# Why do so few of the $N!$ permutations appear in the energy of two separated atoms?

## Question

I have two atoms A and B with $N_A$ and $N_B$ electrons, each described by its own antisymmetric wavefunction. The symmetrisation postulate tells me to antisymmetrise over all $N!$ permutations of the $N=N_A+N_B$ electrons. How does this reduce to an operator of the form "one minus exchanges"? In what sense are multiple exchanges small, and how do I recover two independent atoms at large distance? I would like to see the smallest case worked to the end, say the singlet and triplet curves of H···H.

## Answer

The $N!$ permutations fall into $\binom{N}{N_A}$ cosets. All members of a coset, taken with their signs, act alike on a state that is antisymmetric within each atom, so one term per coset suffices.

I use atomic units (bohr, hartree), nuclei fixed at distance $R$, and the nonrelativistic, spin-free Coulomb Hamiltonian $H$, nuclear repulsion included. Labels $1,\dots,N_A$ are assigned to A and the rest to B. Then $H=H_A+H_B+V$, where $V$ collects the Coulomb terms between the two groups. The sum $H$ commutes with every permutation.

### The factorisation

The antisymmetriser

$$\hat A_N=\frac1{N!}\sum_P \operatorname{sgn}(P)\,P$$

is a Hermitian projector. Define $\hat A_A$ and $\hat A_B$ likewise for the labels of each atom.

Two permutations belong to the same left coset of the subgroup $S_{N_A}\times S_{N_B}$ if and only if they send the labels of A to the same set. That set arises from A's labels by dropping $k$ of them and adding $k$ labels of B. Pair the dropped and added labels in increasing order, and take the product $Q$ of these $k$ disjoint transpositions as the coset representative. Its sign is $(-1)^k$. By Vandermonde's identity the number of representatives is

$$\sum_k\binom{N_A}{k}\binom{N_B}{k}=\binom{N}{N_A}.$$

Each permutation is uniquely $P=Qg$ with $g$ in the subgroup, and signs multiply. The signed sum over $g$ is $N_A!\,N_B!\,\hat A_A\hat A_B$. Therefore

$$\hat A_N=\frac{N_A!\,N_B!}{N!}\,\mathcal A\,\hat A_A\hat A_B,\qquad \mathcal A=\sum_Q\operatorname{sgn}(Q)\,Q=1-X_1+X_2-\dots\tag{1}$$

Here $X_k$ is the sum of the $k$-fold exchanges, with $X_1=\sum_{i\in A,\,j\in B}P_{ij}$. The series ends at $k=\min(N_A,N_B)$.

Let $\Phi$ satisfy $\hat A_A\hat A_B\Phi=\Phi$ and $\hat A_N\Phi\neq0$. Since $\hat A_N$ is a projector commuting with $H$, a single factor of it remains in the energy expectation value of $\hat A_N\Phi$. The factorials cancel:

$$E=\frac{\langle\Phi|H\mathcal A|\Phi\rangle}{\langle\Phi|\mathcal A|\Phi\rangle}.\tag{2}$$

### The size of a $k$-fold exchange

Take $\Phi=\Phi_A\Phi_B$, a product of normalised Slater determinants. Their spin orbitals $a_i$ and $b_j$ are orthonormal within each atom, with cross overlaps $M_{ij}=\langle a_i|b_j\rangle$.

If $\Pi$ is the plain product of all these orbitals, then $\Phi=\sqrt{N_A!\,N_B!}\,\hat A_A\hat A_B\Pi$, and $N!\,\langle\Pi|\hat A_N|\Pi\rangle$ is their Gram determinant. Because $\hat A_N\hat A_A\hat A_B=\hat A_N$, equation (1) gives

$$\langle\Phi|\mathcal A|\Phi\rangle=\det\begin{pmatrix}1&M\\ M^\dagger&1\end{pmatrix}=\det(1-M^\dagger M).\tag{3}$$

In $\langle\Phi|X_k|\Phi\rangle$, $2k$ electrons have an A orbital on one side and a B orbital on the other. This term is therefore of degree $2k$ in the overlaps. Matching degrees in (3) identifies it as the $k$th elementary symmetric polynomial of the eigenvalues of $M^\dagger M$.

The numerator of (2) contains the same $2k$ mixed orbital products, up to two of them under a kinetic or Coulomb operator. If the orbitals and their gradients decay exponentially, all terms with $k\ge1$ vanish exponentially with $R$. Thus

$$E=E_A+E_B+\langle\Phi|V|\Phi\rangle+\text{exponentially small terms},\tag{4}$$

where $E_A=\langle\Phi_A|H_A|\Phi_A\rangle$ and likewise for B. Since $|\Phi|^2$ factorises, $\langle\Phi|V|\Phi\rangle$ is the classical Coulomb energy between the two atomic charge distributions.

### The smallest model: two orbitals, two electrons

For H···H, assume one orbital per atom, frozen in its free-atom form: $a=e^{-r_A}/\sqrt\pi$ and $b=e^{-r_B}/\sqrt\pi$, with $r_A$ and $r_B$ the distances to the nuclei. This is the Heitler–London model. Here $\hat A_A=\hat A_B=1$ and $\mathcal A=1-P_{12}$, and

$$V=\frac1R-\frac1{r_{1B}}-\frac1{r_{2A}}+\frac1{r_{12}}.$$

Choose $\Phi=a(1)\,b(2)\,\chi$ with a normalised singlet or triplet spin function $\chi$. Exchanging the spins multiplies the singlet by $-1$ and the triplet by $+1$. So $\mathcal A$ acts as $1\pm P^{\rm space}_{12}$, with the upper sign for the singlet.

Since $(H_A+H_B)\Phi=-\Phi$, letting this part of $H$ act to the left in (2) gives the interaction energies

$$W_\pm=E_\pm+1=\frac{J\pm K}{1\pm S^2},\tag{5}$$

where $S=\langle a|b\rangle$, $J=\langle ab|V|ab\rangle$ and $K=\langle ab|V|ba\rangle$.

For the integrals use $\lambda=(r_A+r_B)/R$ and $\mu=(r_A-r_B)/R$, with volume element $(R^3/8)(\lambda^2-\mu^2)\,d\lambda\,d\mu\,d\varphi$. Then $ab=e^{-R\lambda}/\pi$, and

$$S=e^{-R}\left(1+R+\frac{R^2}{3}\right),\qquad \langle a|r_A^{-1}|b\rangle=(1+R)\,e^{-R}.$$

Atom A, nucleus and cloud together, produces the potential $\phi(r_A)=(1+1/r_A)\,e^{-2r_A}$. The classical energy of atom B in it is

$$J=\phi(R)-\int b^2\phi\,d^3r=e^{-2R}\left(\frac1R+\frac58-\frac{3R}{4}-\frac{R^2}{6}\right).$$

The exchange term is

$$K=\frac{S^2}{R}-2S(1+R)\,e^{-R}+L,\qquad L=\langle ab|r_{12}^{-1}|ba\rangle.$$

In Neumann's expansion of $1/r_{12}$, the angular integrations select the Legendre degrees 0 and 2. Their sum is Sugiura's formula,

$$\begin{aligned}L={}&\frac{e^{-2R}}{5}\left(\frac{25}{8}-\frac{23R}{4}-3R^2-\frac{R^3}{3}\right)\\&+\frac{6}{5R}\Big[S^2(\gamma+\ln R)+\bar S^2\operatorname{Ei}(-4R)-2S\bar S\operatorname{Ei}(-2R)\Big].\end{aligned}$$

Here $\bar S=e^{R}(1-R+R^2/3)$, $\gamma$ is Euler's constant, and $\operatorname{Ei}(-y)=-\int_y^\infty e^{-t}\,dt/t$.

### Numbers

With energies converted to eV, the model gives:

| $R$ (bohr) | $S^2$ | $J$ | $K$ | singlet $W_+$ | triplet $W_-$ |
|---|---|---|---|---|---|
| 1 | 0.7368 | 2.6086 | -2.4396 | 0.0973 | 19.1816 |
| 2 | 0.3439 | -0.5192 | -3.2677 | -2.8178 | 4.1894 |
| 3 | 0.1215 | -0.1883 | -1.0834 | -1.1340 | 1.0189 |
| 4 | 0.0358 | -0.0437 | -0.2744 | -0.3071 | 0.2392 |
| 6 | 0.0022 | -0.0016 | -0.0123 | -0.0139 | 0.0107 |

At each tabulated distance the triplet lies above both the singlet and the separated atoms. The model's singlet curve has a minimum at 1.64 bohr (0.869 Å), of depth 3.16 eV. Keeping the identity coset alone would give both spin states the same curve $J$, whose well is 0.534 eV deep.

The plot below shows $W_+$, $W_-$ and $J$ against $R$ for the frozen orbitals, with the zero of energy at the separated atoms. Including the exchange coset splits the shallow curve $J$ into a repulsive triplet and a bound singlet, whose well is about 5.9 times as deep as that of $J$. As $R$ grows, all three curves merge at zero, and two independent atoms are recovered.

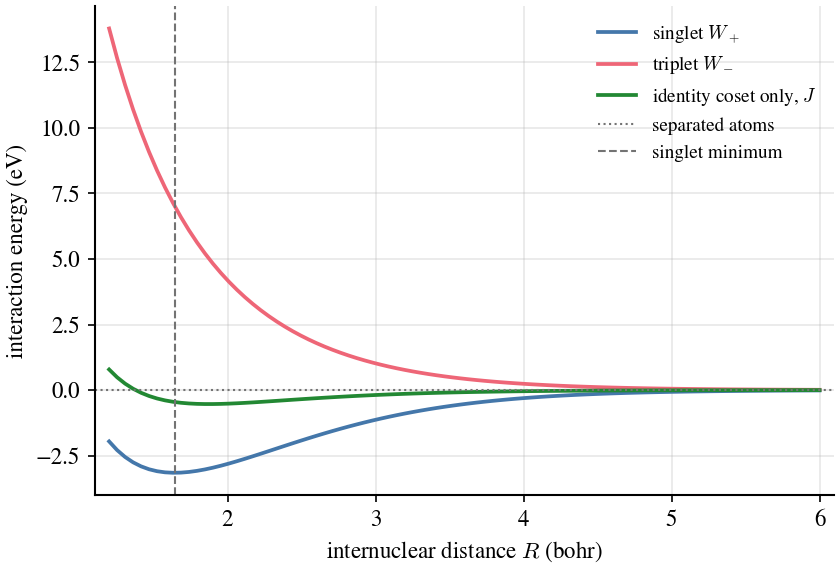

### A double exchange in the same two orbitals

A term with $k=2$ needs two electrons on each atom. Put a spin-singlet pair in $a$ and another in $b$, which makes a model of H⁻···H⁻ with the orbitals assumed unchanged. The 24 permutations reduce to six:

$$\mathcal A=1-P_{13}-P_{14}-P_{23}-P_{24}+P_{13}P_{24}.$$

Each single exchange has the spatial factor $S^2$. Its spin operator $\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j$ averages to $\tfrac12$, because the two spins belong to independent singlets. The double exchange swaps the complete pairs, with spatial factor $S^4$ and spin factor 1. Hence

$$\langle\Phi|\mathcal A|\Phi\rangle=1-2S^2+S^4=(1-S^2)^2.$$

At $R=3$ the single exchanges subtract 0.2429 and the double exchange adds 0.0148, leaving 0.7718.

### Comparison with the general statement

**Denominator.** The triplet with both spins up is a product of determinants with $M=S$, and its denominator $1-S^2$ agrees with (3). The four-electron model has $M=S$ times the $2\times2$ unit matrix and agrees as well, showing the powers $S^{2k}$ for $k=0,1,2$. The two-electron singlet is a combination of two products with opposite spins on A and B. Each has $M=0$, and their cross terms supply the $+S^2$ in (5).

**Numerator.** Using $\operatorname{Ei}(-y)\sim-e^{-y}/y$ at large $y$, the closed forms give

$$\frac{K}{S^2}=\frac1R\left[\frac65(\gamma+\ln R)-\frac{28}{5}\right]+O\!\left(\frac{\ln R}{R^2}\right).$$

The single-exchange energy thus carries the exponential factor of $S^2$, multiplied by a non-exponential function of $R$ that comes from the Coulomb operators.

**Large distance.** Both $J$ and $K$ vanish as $R\to\infty$, so both curves tend to $E_A+E_B=-1$, in agreement with (4). For these neutral, spherical atoms the classical term is itself exponentially small, and $K/J\sim-\tfrac45R\ln R$. The exchange coset therefore governs how the two model curves approach their common limit.